# Thermal resistance of a hot wire buried above a heat sink

A silicon nanowire of radius $a$ runs parallel to the surface of a silicon wafer. Its axis lies at a distance $d>a$ from that surface, and oxide of thermal conductivity $k$ surrounds it. If the wire and the wafer surface are each isothermal, the resistance between them for unit length of wire is

$$R'=\frac{1}{2\pi k}\,\operatorname{arccosh}\frac{d}{a}.$$

The derivation replaces the wire by a line source and the wafer by a line sink, placed so that the wire surface becomes an isotherm.

## Premises and conventions

Take $y=0$ as the wafer surface, with $y$ increasing into the oxide. The wire axis passes through $(x,y)=(0,d)$ and runs along $z$. The premises are:

1. The state is steady, and nothing varies along $z$.
2. The oxide fills the whole region $y>0$ outside the wire. It obeys Fourier's law with a uniform, isotropic and temperature-independent $k$, and it contains no heat source.
3. The wafer surface has the temperature $T_s$ and the wire surface has the temperature $T_w$. There is no temperature jump at either contact.
4. The temperature in the oxide is bounded.

Let $\theta=T-T_s$ and $\Delta=T_w-T_s$. Let $q$ be the power that leaves the wire per unit length, in W/m. Define

$$R'=\frac{\Delta}{q},$$

with the unit K m/W. A segment of length $L$ delivers the power $qL$, so its resistance is $R=\Delta/(qL)=R'/L$. The shape factor $S$ of the segment is defined by $R=1/(kS)$, which gives $S/L=1/(kR')$.

## The boundary value problem

In a steady state without sources the heat flux $-k\nabla\theta$ has zero divergence. Since $k$ is uniform, the problem is

$$\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial y^2}=0\ \text{in the oxide},\qquad \theta=0\ \text{on } y=0,\qquad \theta=\Delta\ \text{on the wire},$$

with $\theta$ bounded.

**There is at most one solution.** Let $w$ be the difference of two solutions. It is harmonic, it vanishes on the plane and on the wire, and $|w|\le M$ for some constant $M$. Compare it with

$$h=\frac12\ln\frac{x^2+(y+d)^2}{d^2}.$$

This function is harmonic for $y>0$, because its singular point $(0,-d)$ lies below the plane. It is non-negative for $y\ge0$, and it grows without bound at large distance.

Choose a point $P$ in the oxide and a number $\varepsilon>0$. Draw a semicircle about the origin, large enough to enclose $P$ and the wire and to have $\varepsilon h\ge M$ on it. Then $\varepsilon h+w$ and $\varepsilon h-w$ are non-negative on the whole boundary of the enclosed oxide. By the minimum principle for harmonic functions they are non-negative inside as well, so $|w(P)|\le\varepsilon h(P)$. Letting $\varepsilon\to0$ gives $w(P)=0$.

Any bounded harmonic function that meets both boundary conditions is therefore the required temperature field.

## A source and its mirror sink

Place a line source at $(0,c)$ and a line sink of equal strength at $(0,-c)$, with $c>0$ still to be chosen. The distances from a point $(x,y)$ to them satisfy

$$r_+^2=x^2+(y-c)^2,\qquad r_-^2=x^2+(y+c)^2.$$

The trial field is

$$\theta=A\ln\frac{r_-}{r_+},$$

where the constant $A$ is a temperature.

This field is harmonic away from the two lines. For a line at the origin,

$$\frac{\partial^2}{\partial x^2}\,\frac12\ln(x^2+y^2)=\frac{y^2-x^2}{(x^2+y^2)^2},$$

and the second derivative with respect to $y$ is the negative of this, so the sum vanishes. Shifting the line along $y$ does not change that.

On the plane $y=0$ the two distances are equal, so $\theta=0$ there. The first boundary condition holds for every $c$. The second one fixes $c$.

## Making the wire surface an isotherm

Let $\varphi$ be the angle around the wire axis, measured from the direction that points away from the wafer. A point on the wire surface is

$$x=a\sin\varphi,\qquad y=d+a\cos\varphi.$$

Inserting it into the distances gives

$$r_\pm^2=a^2+(d\mp c)^2+2a(d\mp c)\cos\varphi.$$

The ratio $r_-^2/r_+^2$ is a quotient of two expressions linear in $\cos\varphi$. It is independent of $\varphi$ when their coefficients are proportional:

$$\left[a^2+(d+c)^2\right](d-c)=\left[a^2+(d-c)^2\right](d+c).$$

Moving everything to the left and collecting terms yields

$$-2ca^2+2c(d^2-c^2)=0.$$

Since $c>0$,

$$c=\sqrt{d^2-a^2}.$$

**The source lies inside the wire.** The last equation can be written as $(d-c)(d+c)=a^2$. Because $d+c>a$, it follows that $0<d-c<a$. The source is displaced from the wire axis towards the wafer by less than the radius. The sink lies below the plane. Neither singular point is in the oxide, and $r_-/r_+\to1$ at large distance, so the trial field is harmonic and bounded throughout the oxide.

**The wire temperature.** Replace $a^2$ by $(d-c)(d+c)$ in the distances on the wire surface. A common factor then appears:

$$r_\pm^2=2(d\mp c)(d+a\cos\varphi).$$

The angle cancels in the ratio:

$$\frac{r_-^2}{r_+^2}=\frac{d+c}{d-c}=\frac{(d+c)^2}{a^2}.$$

The temperature difference is therefore

$$\Delta=A\ln s,\qquad s=\frac{d+c}{a}.$$

Since $1/s=(d-c)/a$,

$$\cosh(\ln s)=\frac12\left(s+\frac1s\right)=\frac da.$$

Here $s>1$, so $\ln s$ is the positive value of the inverse hyperbolic cosine:

$$\Delta=A\operatorname{arccosh}\frac da.$$

The choice $A=\Delta/\operatorname{arccosh}(d/a)$ satisfies the second boundary condition. By the uniqueness proof, the trial field is now the temperature in the oxide.

## The power leaving the wire

Let $\rho$ be the distance from the wire axis. At a general point,

$$r_\pm^2=\rho^2+(d\mp c)^2+2\rho(d\mp c)\cos\varphi.$$

Write $\theta=\tfrac12A(\ln r_-^2-\ln r_+^2)$, differentiate with respect to $\rho$, and set $\rho=a$. With the factored distances this becomes

$$\left.\frac{\partial\theta}{\partial\rho}\right|_{a}
=\frac A2\,\frac{1}{d+a\cos\varphi}\left[\frac{a+(d+c)\cos\varphi}{d+c}-\frac{a+(d-c)\cos\varphi}{d-c}\right].$$

The cosine terms in the bracket cancel. What remains is

$$\frac{a}{d+c}-\frac{a}{d-c}=-\frac{2ac}{a^2}=-\frac{2c}{a}.$$

The outward heat flux density at the wire surface is thus

$$j(\varphi)=-k\left.\frac{\partial\theta}{\partial\rho}\right|_{a}=\frac{kAc}{a\,(d+a\cos\varphi)}.$$

Integrate over the circumference, with the line element $a\,d\varphi$:

$$q=kAc\int_{-\pi}^{\pi}\frac{d\varphi}{d+a\cos\varphi}.$$

The substitution $t=\tan(\varphi/2)$ turns the integral into

$$\int_{-\infty}^{\infty}\frac{2\,dt}{(d+a)+(d-a)t^2}=\frac{2\pi}{\sqrt{d^2-a^2}}=\frac{2\pi}{c}.$$

Hence $q=2\pi kA$. Dividing $\Delta$ by $q$ removes $A$ and gives the result:

$$\boxed{R'=\frac{\operatorname{arccosh}(d/a)}{2\pi k},\qquad \frac SL=\frac{2\pi}{\operatorname{arccosh}(d/a)}}$$

The geometry enters through $d/a$ alone. Scaling the wire radius and its axis height by the same factor leaves $R'$ unchanged.

## Where the heat enters the wafer

The flux density into the wafer is $k\,\partial\theta/\partial y$ at $y=0$, because heat flows towards decreasing $y$. Differentiation of the field gives

$$j_s(x)=\frac{2kAc}{x^2+c^2}=\frac{q}{\pi}\,\frac{c}{x^2+c^2}.$$

The power per unit length that enters the strip $|x|<X$ is

$$\int_{-X}^{X}j_s\,dx=\frac{2q}{\pi}\arctan\frac Xc.$$

For $X\to\infty$ this equals $q$, so all the heat from the wire reaches the plane. For $X=c$ it equals $q/2$. Half of the heat enters within a strip of width $2c$ centred below the wire.

## Two limits

**Deep wire, $d\gg a$.** Use $\operatorname{arccosh}s=\ln(s+\sqrt{s^2-1})$ with $s=d/a$:

$$\ln\frac{2d}{a}-\operatorname{arccosh}\frac da=-\ln\frac{1+\sqrt{1-a^2/d^2}}{2}.$$

The right-hand side is positive and tends to zero as $a/d\to0$. Its leading term is $a^2/(4d^2)$. Therefore

$$R'\to\frac{1}{2\pi k}\ln\frac{2d}{a},$$

in the sense that the difference between the two sides vanishes. The logarithmic form lies above the full result for every finite $d/a$. In this limit, doubling $d$ at fixed $a$ adds $\ln2/(2\pi k)$ to $R'$, whatever the radius.

**Thin oxide below the wire, $g=d-a\ll a$.** Let $u=\operatorname{arccosh}(d/a)$. Then $\cosh u=1+g/a$, and the expansion $\cosh u=1+u^2/2+\dots$ gives $u\to\sqrt{2g/a}$. Hence

$$R'\to\frac{1}{2\pi k}\sqrt{\frac{2g}{a}}.$$

The resistance falls to zero as the square root of the gap.

Both limiting forms lie above the full result, which follows the square root for thin gaps and the logarithm for deep wires. The curves show the scaled resistance $2\pi kR'$ against $g/a$, so they hold for any fixed $k$ and $a$. Where the gap is comparable to the radius, the two limiting forms cross and neither coincides with the full result.

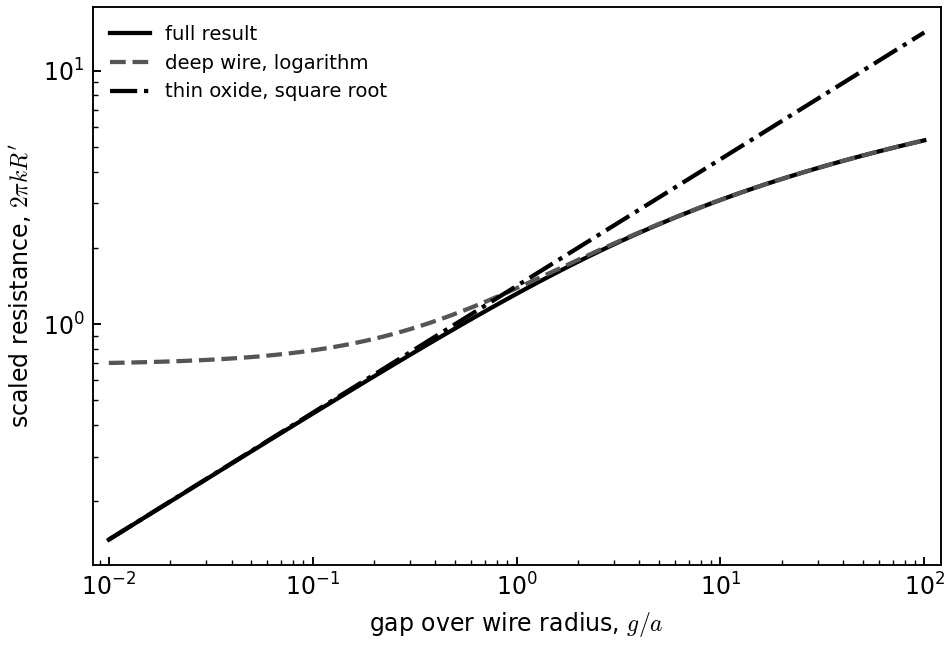

## A test of the isothermal wafer surface

A wafer of finite conductivity $k_s$ needs a temperature gradient to carry the heat away. To estimate the resulting variation along its surface, impose the flux density $j_s(x)$ found above on a half-space $y<0$ of conductivity $k_s$. The field

$$\theta_s=-\frac{q}{2\pi k_s}\ln\frac{x^2+(y-c)^2}{c^2}$$

is harmonic there, because its singular point $(0,c)$ lies outside the half-space. It carries the imposed flux, since

$$k_s\left.\frac{\partial\theta_s}{\partial y}\right|_{y=0}=\frac q\pi\,\frac{c}{x^2+c^2}.$$

Any other field with this surface flux and at most logarithmic growth differs from it by a constant: the difference has zero normal derivative at the surface, extends evenly to a harmonic function on the whole plane, and is constant by Liouville's theorem. The constant cancels in the temperature drop from $x=0$ to $x=X$ along the surface:

$$\delta(X)=\frac{q}{2\pi k_s}\ln\left(1+\frac{X^2}{c^2}\right).$$

This is a single substitution of the isothermal-surface flux, without feedback of $\delta$ on the field in the oxide. A small ratio $\delta/\Delta$ means that the surface variation is small compared with the temperature difference across the oxide.

## Numerical illustration

Consider a model nanowire with $a=$ 10 nm and $d=$ 50 nm, in a model oxide with an assumed conductivity $k=$ 1.4 W/(m K). The wire dissipates $q=$ 100 W/m, and the wafer surface is held at 300 K.

The ratio $d/a$ is 5.0, and $\operatorname{arccosh}(d/a)$ is 2.292. The result then gives $R'=$ 0.2606 K m/W.

| Quantity | Value |
|---|---|
| Resistance of a segment of length 1 µm | 2.61 × 10⁵ K/W |
| Temperature difference $\Delta=qR'$ | 26.1 K |
| Wire temperature $T_w$ | 326.1 K |
| Source height $c$ | 49.0 nm |
| Flux density at the bottom of the wire divided by that at the top, $(d+a)/(d-a)$ | 1.50 |
| $R'$ from the logarithmic form | 0.2618 K m/W |
| Excess of the logarithmic form | 0.44 % |

For the wafer, take the compiled bulk value $k_s=$ 130 W/(m K) for silicon (Ioffe Institute, temperature not stated). Between the point below the wire and a point $X=$ 10 µm away, the estimated surface drop is $\delta=$ 1.30 K. This is 5.0 % of $\Delta$, so over this distance the surface variation is less than a tenth of the temperature difference across the model oxide.